# Cutting the Coulomb kernel: an isolated molecule in a periodic box

**Student:** A plane-wave sum describes a periodic crystal. My molecule is alone. How can the sum return the Coulomb energy of a lone molecule, with no interaction between copies?

**Lecturer:** By changing the kernel at distances that never occur inside the molecule. First the conventions. I use Hartree atomic units, so two unit charges at distance $r$ interact with energy $1/r$. The box is a cube of side $L$ and volume $V=L^3$. Lattice vectors are $\mathbf R=L\mathbf n$ and reciprocal vectors are $\mathbf G=2\pi\mathbf m/L$, where $\mathbf n$ and $\mathbf m$ have integer components. Fourier transforms are

$$\hat f(\mathbf G)=\int f(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r ,$$

with the integral over all space.

**Student:** And what do you assume about the density?

**Lecturer:** Three things. The densities $\rho_1,\rho_2$ are real, they are square-integrable, and both vanish outside one bounded set $S$. Let $d$ be the diameter of $S$, meaning the largest distance between two of its points (the supremum, if no pair attains it). The quantity we want is

$$(\rho_1|\rho_2)=\iint\frac{\rho_1(\mathbf r)\,\rho_2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

**Student:** Why two densities? An energy needs one.

**Lecturer:** A Fock matrix needs two. For real basis functions $\chi_\mu$ and electron density $\rho$, the Coulomb matrix is $J_{\mu\nu}=(\chi_\mu\chi_\nu|\rho)$, and the Coulomb energy is $\tfrac12(\rho|\rho)$. One proof covers both, provided the products $\chi_\mu\chi_\nu$ and $\rho$ satisfy the premises.

## The transform of the cut kernel

**Lecturer:** Define

$$w(r)=\begin{cases}1/r, & r<D\\ 0, & r\ge D.\end{cases}$$

In its Fourier integral, put the polar axis along $\mathbf G$ and let $u$ be the cosine of the polar angle. The angular average of the phase is

$$\frac12\int_{-1}^{1}e^{-iGru}\,du=\frac{\sin Gr}{Gr}.$$

The radial integral then gives, for $G>0$,

$$v(G)=\int_0^D4\pi r^2\,\frac1r\,\frac{\sin Gr}{Gr}\,dr=\frac{4\pi}{G}\int_0^D\sin(Gr)\,dr=\frac{4\pi(1-\cos GD)}{G^2}.$$

**Student:** At $G=0$ that is zero over zero. In periodic codes I would throw the term away.

**Lecturer:** Here the integral itself supplies the value:

$$v(0)=\int_0^D4\pi r\,dr=2\pi D^2 .$$

It agrees with the limit of the formula, since $1-\cos GD=G^2D^2/2+O(G^4)$. If a density has total charge $Q$, then $\hat\rho(0)=Q$, and the $G=0$ term in its energy is

$$\frac{1}{2V}\,Q^2\,v(0)=\frac{\pi Q^2D^2}{V}.$$

For an electron density this is positive, and discarding it would lower the energy by that amount.

## From the periodic sum to the isolated integral

**Student:** You have a kernel. You still have a sum over reciprocal vectors, and such a sum sees every copy.

**Lecturer:** It does, so let us count what it sees. Collect all pairs of points with the same separation $\mathbf s$:

$$C(\mathbf s)=\int\rho_1(\mathbf r+\mathbf s)\,\rho_2(\mathbf r)\,d^3r .$$

For square-integrable densities $C$ is continuous. If $|\mathbf s|>d$, the points $\mathbf r+\mathbf s$ and $\mathbf r$ cannot both lie in $S$, so $C(\mathbf s)=0$. Substituting $\mathbf r\to\mathbf r'+\mathbf s$ in the double integral gives

$$(\rho_1|\rho_2)=\int\frac{C(\mathbf s)}{|\mathbf s|}\,d^3s .$$

The transform of $C$ follows from the change of variable $\mathbf t=\mathbf r+\mathbf s$:

$$\hat C(\mathbf G)=\int\rho_2(\mathbf r)e^{i\mathbf G\cdot\mathbf r}d^3r\int\rho_1(\mathbf t)e^{-i\mathbf G\cdot\mathbf t}d^3t=\hat\rho_1(\mathbf G)\,\hat\rho_2(\mathbf G)^* .$$

**Student:** So far nothing is periodic.

**Lecturer:** Now make it so. Define

$$C_{\rm p}(\mathbf s)=\sum_{\mathbf R}C(\mathbf s+\mathbf R),\qquad W(\mathbf s)=\sum_{\mathbf R}w(|\mathbf s+\mathbf R|).$$

At any point of one cell a finite number of terms contribute, because $C$ and $w$ have bounded support. The Fourier coefficients of these functions on the cell are $\hat C(\mathbf G)/V$ and $v(G)/V$: adding the integrals over all shifted cells turns a cell integral into an integral over all space, and $e^{-i\mathbf G\cdot\mathbf R}=1$.

**Student:** May you use Parseval's theorem? Your kernel is infinite at the origin.

**Lecturer:** The theorem asks for square-integrability. We have

$$\int w^2\,d^3r=\int_0^D4\pi r^2\,\frac{1}{r^2}\,dr=4\pi D ,$$

which is finite. On the cell, $W$ is a finite sum of square-integrable pieces, and $C_{\rm p}$ is continuous. Parseval's theorem therefore gives an absolutely convergent sum:

$$\int_{\rm cell}C_{\rm p}W\,d^3s=\frac1V\sum_{\mathbf G}\hat\rho_1(\mathbf G)^*\,\hat\rho_2(\mathbf G)\,v(G).$$

Since $W$ is periodic, the sum inside $C_{\rm p}$ unfolds the cell into all space. The left side becomes

$$\int C(\mathbf s)\,W(\mathbf s)\,d^3s=\sum_{\mathbf R}\int C(\mathbf s)\,w(|\mathbf s+\mathbf R|)\,d^3s .$$

**Student:** There are the copies: every $\mathbf R\ne0$.

**Lecturer:** And here is where they vanish. In these integrals $|\mathbf s|\le d$. For $\mathbf R\ne0$ we have $|\mathbf R|\ge L$, so the triangle inequality gives

$$|\mathbf s+\mathbf R|\ge|\mathbf R|-|\mathbf s|\ge L-d .$$

If $L-d\ge D$, then $w$ is zero at every such distance, and each image term is zero separately.

For $\mathbf R=0$ we need the opposite: the cut must leave the molecule untouched. If $D\ge d$, then $w(s)=1/s$ wherever $C$ is nonzero, except possibly on the sphere $s=D$, which has zero volume. That term is $(\rho_1|\rho_2)$. Hence

$$\boxed{(\rho_1|\rho_2)=\frac1V\sum_{\mathbf G}\hat\rho_1(\mathbf G)^*\,\hat\rho_2(\mathbf G)\,v(G)\qquad\text{if } d\le D\le L-d.}$$

If the density has diameter at most $D$ and the box has side at least $2D$, both conditions hold, because $L-d\ge2D-D=D$. For the energy,

$$E=\frac12(\rho|\rho)=\frac1{2V}\sum_{\mathbf G}|\hat\rho(\mathbf G)|^2\,v(G).$$

## Objections

**Student:** A box twice the molecule's size seems wasteful. The copies stop overlapping as soon as $L>d$. Why not stop there?

**Lecturer:** Because separate copies can still lie within reach of the kernel. Take two small positive balls whose centres are a distance $b$ apart along $x$, with $b<D$. Then $C$ is positive near $\mathbf s=b\,\mathbf e_x$. The image $\mathbf R=-L\,\mathbf e_x$ brings this pair to the distance $L-b$. If $L-b<D$, its term is positive. No other term is negative, since $C\ge0$ and $w\ge0$, so the periodic energy comes out too high.

**Student:** Then I shrink $D$ until the image is out of reach.

**Lecturer:** You may, down to $D=d$. Below that the kernel starts to delete pairs inside the molecule. The two conditions $D\ge d$ and $D\le L-d$ can be met together when $L\ge2d$. At $L=2d$ they leave the single choice $D=d$.

**Student:** Gaussian basis functions never reach zero. Your set $S$ does not exist for them.

**Lecturer:** Then the theorem applies to the part you keep. Write $\rho=\rho_{\rm in}+\rho_{\rm out}$, where $\rho_{\rm in}$ equals $\rho$ inside $S$ and zero outside. Bilinearity gives the energy lost by dropping the tail:

$$\tfrac12(\rho|\rho)-\tfrac12(\rho_{\rm in}|\rho_{\rm in})=(\rho_{\rm in}|\rho_{\rm out})+\tfrac12(\rho_{\rm out}|\rho_{\rm out}).$$

This is a change of density. For $\rho_{\rm in}$ itself, the periodic sum contains no image interaction.

**Student:** A computer stops the sum at some $G_c$. Is the claim lost?

**Lecturer:** The finite sum has an error with a definite sign. Every term of $E$ is nonnegative because $1-\cos GD\ge0$, so enlarging the set of reciprocal vectors can never lower the sum, and the partial sums approach $E$ from below. For a size estimate, suppose all vectors with $G\le G_c$ are included. Beyond them $v(G)\le8\pi/G_c^2$. The copies of $\rho$ do not overlap, so Parseval's theorem for the periodic density gives $V^{-1}\sum_{\mathbf G}|\hat\rho|^2=\int\rho^2d^3r$. Therefore

$$0\le E-E_{G_c}\le\frac{4\pi}{G_c^2}\int\rho^2\,d^3r .$$

This assumes that the coefficients $\hat\rho(\mathbf G)$ are the stated integrals.

## A single water molecule with its dipole

**Student:** Show me a case where I can compute the isolated energy without any Fourier sum. And make it polar, so that the copies have something to say to each other.

**Lecturer:** Take one water molecule of the vapour fed to an oxidation furnace. As a model, replace its total charge density by a neutral cloud in a ball of radius $a$, with dipole moment $p$ along $z$:

$$\rho(\mathbf r)=\frac{15\,p}{4\pi a^5}\,z\quad(r<a),\qquad\rho=0\quad(r\ge a).$$

The prefactor gives the right dipole: $\int z\rho\,d^3r=\frac{15p}{4\pi a^5}\cdot\frac{4\pi}{3}\cdot\frac{a^5}{5}=p$. It helps to write

$$\rho=-p\,\partial_zg,\qquad g(r)=\frac{15}{8\pi a^3}\left(1-\frac{r^2}{a^2}\right)\quad(r<a),$$

with $g=0$ outside. The function $g$ is continuous at the surface and has unit integral.

**Student:** And the isolated energy?

**Lecturer:** Let $u$ be the Coulomb potential of $g$, so that $\nabla^2u=-4\pi g$. The potential of $\rho$ is $-p\,\partial_zu$. Both $g$ and $u$ are spherical, so the three axes contribute equally:

$$E=\frac{p^2}{2}\int\partial_zg\,\partial_zu\,d^3r=\frac{p^2}{6}\int\nabla g\cdot\nabla u\,d^3r=-\frac{p^2}{6}\int g\,\nabla^2u\,d^3r=\frac{2\pi p^2}{3}\int g^2\,d^3r .$$

The integration by parts has no surface term because $g$ vanishes for $r\ge a$. With $t=r/a$,

$$E=\frac{2\pi p^2}{3}\left(\frac{15}{8\pi a^3}\right)^2 4\pi a^3\int_0^1t^2(1-t^2)^2dt=\frac57\,\frac{p^2}{a^3},$$

where the last integral is $\frac13-\frac25+\frac17$.

**Student:** Now the Fourier side.

**Lecturer:** Integration by parts gives $\hat\rho(\mathbf G)=-ipG_z\,\hat g(G)$. With $x=Ga$,

$$\hat g=\frac{15}{2x}\int_0^1(t-t^3)\sin(xt)\,dt .$$

Set $h=t-t^3$. At $t=1$ we have $h=0$, $h'=-2$, $h''=-6$ and $h'''=-6$. At $t=0$ both $h$ and $h''$ vanish, as do the sines. Repeated integration by parts leaves

$$\int_0^1h\sin(xt)\,dt=-\frac{2\sin x}{x^2}-\frac{6\cos x}{x^3}+\frac{6\sin x}{x^4},$$

and so

$$\hat g=\frac{15\left[(3-x^2)\sin x-3x\cos x\right]}{x^5},\qquad \hat g(0)=1 .$$

The ball has diameter $2a$. Choose $D=2a$ and $L=2D=4a$. With $n=|\mathbf n|$ now labelling the reciprocal vectors, $Ga=\pi n/2$ and $GD=\pi n$. The energy sum becomes

$$E=\frac{\pi}{32}\,\frac{p^2}{a^3}\sum_{\mathbf n\ne0}\frac{n_z^2}{n^2}\,\hat g^2\,(1-\cos\pi n).$$

The term $\mathbf n=0$ is absent because the cloud is neutral.

**Student:** If it is neutral, I could have used the ordinary kernel $4\pi/G^2$ and dropped $G=0$. Would I notice?

**Lecturer:** We can calculate what you would get. The cubic set of $\mathbf G$ is unchanged when the axes are permuted, and $\hat g$ depends on $G$ alone. So $G_z^2/G^2$ may be replaced by $\frac13$ in the sum:

$$E_{\rm bare}=\frac{1}{2V}\sum_{\mathbf G\ne0}p^2G_z^2\,\hat g^2\,\frac{4\pi}{G^2}=\frac{2\pi p^2}{3V}\sum_{\mathbf G\ne0}\hat g^2 .$$

The copies of $g$ do not overlap, so Parseval's theorem gives $\sum_{\mathbf G}\hat g^2=V\int g^2d^3r$. Removing the $\mathbf G=0$ term, which is 1, leaves

$$E_{\rm bare}=\frac{2\pi p^2}{3}\int g^2\,d^3r-\frac{2\pi p^2}{3V}=E-\frac{2\pi p^2}{3L^3}.$$

The last term is the interaction of the dipole with its copies under this convention. The cut kernel removes it.

**Student:** Numbers, please.

**Lecturer:** I assume a dipole moment of 2 D and a cloud radius of 1.5 Å. Then $D$ is 3 Å and $L$ is 6 Å. To convert the formulas to SI units, replace $p^2$ by $p^2/(4\pi\varepsilon_0)$. The sums run over all $\mathbf n$ whose components have magnitude at most $M$. The last column holds the closed forms derived above, and all energies are in meV.

| Kernel | $M=5$ | $M=10$ | Closed form |
|---|---|---|---|
| Cut at $D$ | 524.5 | 527.8 | 528.4 |
| Bare, $G=0$ dropped | 501.4 | 503.8 | 504.2 |

**Student:** The two rows head for different limits.

**Lecturer:** They differ by the image term, $-2\pi p^2/(3L^3)$, which is -24.2 meV for this model. The upper row rises towards $\frac57p^2/a^3$, the energy found without a box. Adding more plane waves to the lower row brings it closer to the energy of a dipole among its copies; cutting the kernel gives the energy of the dipole alone.

The bare energy climbs towards the isolated value as the box grows but remains below it, while the cut-kernel energy stays the same throughout. Plotted are the two closed forms against the box side $L$, with the dipole moment held at 2 D, the cloud radius at 1.5 Å and the cut at $D=2a$.

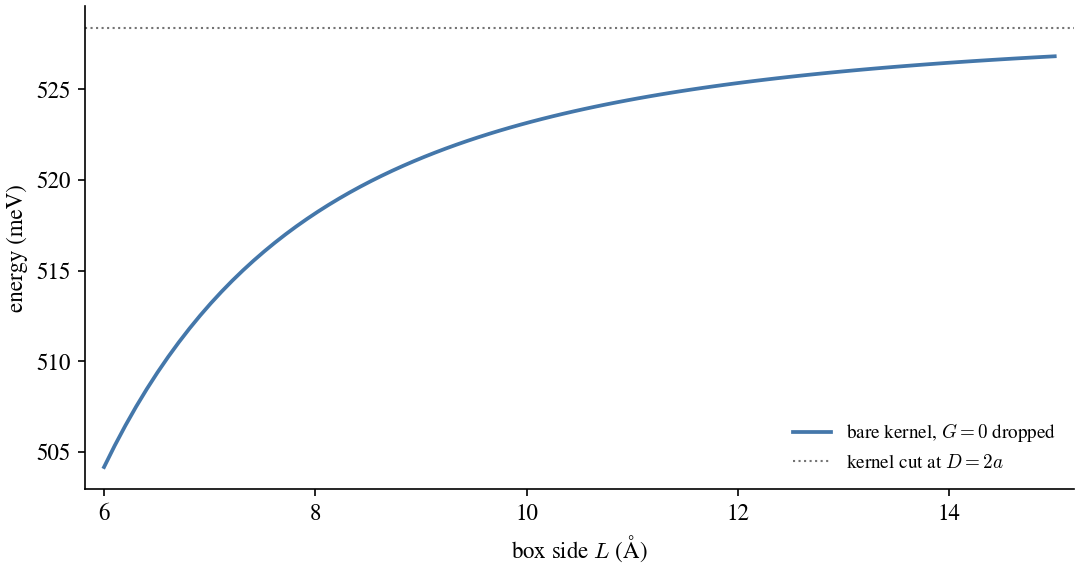

